A band gap is a statement about the whole Brillouin zone, but it is often read from a few lines through it. To check such a gap, read the path and the map together. The example is a tight-binding model of a kagome lattice with two bands filled, alternating strong and weak bonds, and one of the three sites lowered by 0.44 eV; $a$ is the lattice constant.

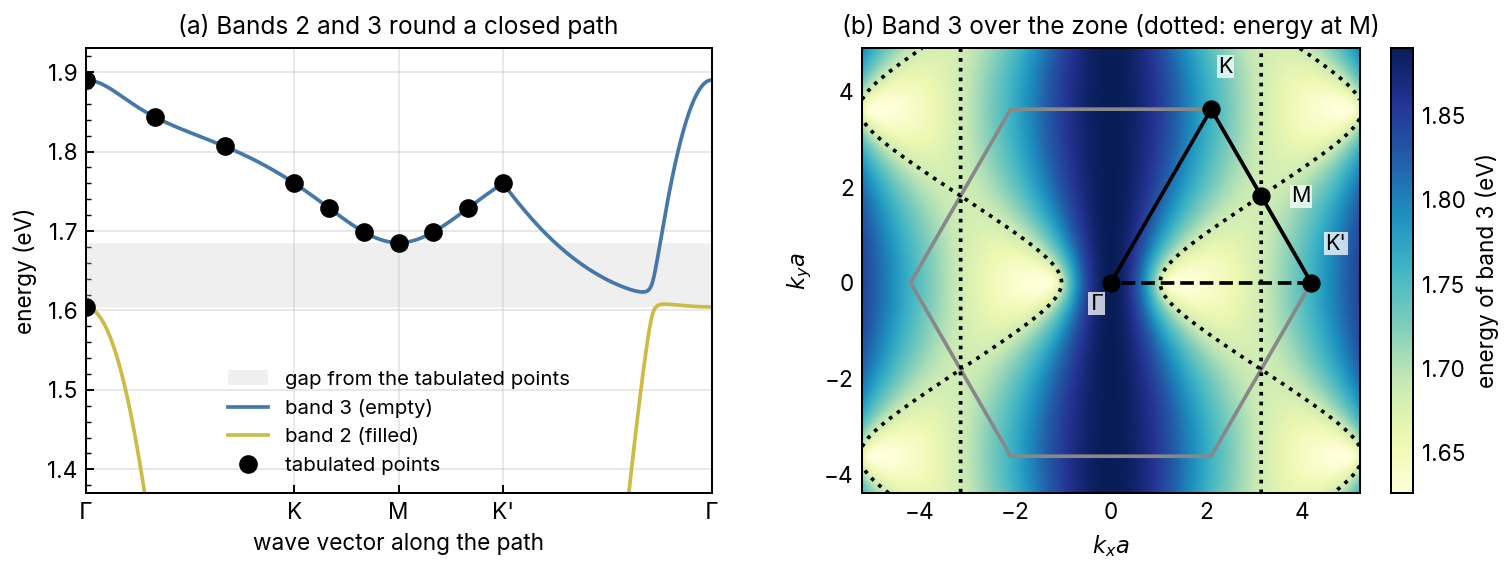

**1. Take the gap from the dots.** In (a), the highest filled dot is at Γ and the lowest empty one at M. The grey strip between them is 0.08 eV high: an indirect gap, if these dots catch both band edges.

**2. Test the edge at M.** Along K–M–K′, band 3 has a minimum at M. A path shows curvature in one direction only, so find M in (b). Two dotted contours, both at M's energy, cross there. Crossing contours mark a saddle: energy rises towards K and K′, but falls into the pale wedges between. The conduction-band edge must lie elsewhere.

**3. Follow the pale wedge.** It leads to the dashed line K′–Γ, the segment without dots in (a). There the blue curve dips into the grey strip. Read what fraction of this segment separates the dip from Γ and multiply by 4.19, the value of $k_xa$ at K′. The product takes you to the palest spot in (b).

**4. Measure again.** On the same segment, band 2 rises slightly above its value at Γ. From the blue minimum to the yellow maximum, only 0.01–0.02 eV remains. This is an upper bound on the gap, since (b) maps band 3 alone.

**5. Ask why the path failed.** K and K′ have equal energies, yet the lines joining them to Γ differ. The lowered site removes the threefold rotation that, with time reversal, would make those lines equivalent. The zone boundary is still a regular hexagon; the colours inside it are not sixfold. Choose the path by the symmetry of the Hamiltonian, not by the outline of the zone.